# Range of validity of a rescaled hydrogenic envelope for Si:P

For the phosphorus donor in silicon, a single exponential with its radius rescaled to the observed binding energy reproduces the envelope density of a central-cell model to within 25% between 1.0 and 3.0 nm from the nucleus. The formula is

$$F^2(r)=\frac{e^{-2r/a}}{\pi a^3},\qquad a=a^*\sqrt{E_0/E_b}=1.685\ \text{nm},$$

where $a^*=2.022$ nm is the isotropic effective-mass radius, $E_0=31.23$ meV the effective-mass binding and $E_b=45$ meV the observed one. The range is where the dashed curve A/B lies inside the grey band of Fig. 1b. Integrating the formula over this shell gives 57% of its norm. The unscaled exponential, C, enters the band later and leaves it slightly earlier. Yet from about 2.1 to 2.8 nm it lies closer to the reference than A does, although its decay length belongs to the wrong binding energy. Agreement in density at one such distance is therefore no test of the decay length.

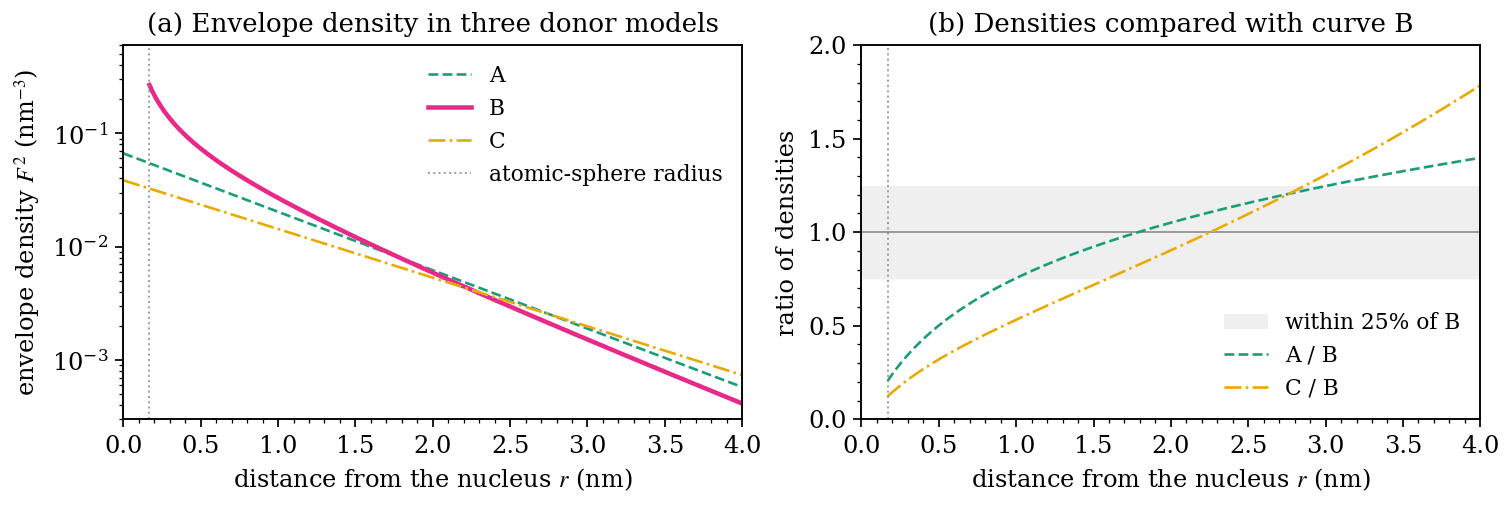

**Figure 1. Envelope densities of a donor electron in three isotropic one-valley models.** (a) A: hydrogenic state with its radius reduced uniformly to match a binding of 45 meV. B: Coulomb tail at the same binding, with the additional attraction confined to the central cell; the curve starts at the atomic-sphere radius (dotted line). C: hydrogenic state at the effective-mass binding of 31.23 meV. All three are normalized to one electron, B by continuing its tail to the origin, where the part inside the atomic sphere contributes about 1% of the norm. (b) Ratios A/B and C/B; the grey band marks agreement with B to within 25%. The densities exclude Bloch functions and interference between valleys.

The upper limit of the range is not a point beyond which A acquires the wrong exponential decay: A and B share the factor $e^{-2r/a}$. They differ in a power of $r$. With $\nu=\sqrt{E_0/E_b}=0.833$, the tail of B behaves at large $r$ as $F^2\propto r^{-2(1-\nu)}e^{-2r/a}$, so that A/B grows as $r^{0.33}$. Between 2 and 4 nm this predicts a rise by a factor of 1.26, whereas the dashed curve in Fig. 1b rises by about 1.33. The next term of the expansion, which multiplies the ratio by $[1+\nu(1-\nu)a/2r]^{-2}$, accounts for the difference. Matching the binding energy thus fixes the decay length without making the densities converge, and the relative error of A keeps growing slowly with distance. For C the mismatch in decay length adds an exponential factor, hence its steeper departure on the right of the panel. The lower limit has a different consequence. Uniform contraction raises the density at the origin by only $(E_b/E_0)^{3/2}=1.73$, the separation of the A and C intercepts in Fig. 1a, while at the atomic-sphere radius B already exceeds A about fivefold. The rescaled exponential is therefore serviceable for the envelope at intermediate distances but unsuitable for the contact hyperfine coupling, which samples the density at the nucleus. The quoted limits measure agreement with B, itself an isotropic estimate that takes its binding from observation; the anisotropic silicon masses would make them depend on direction.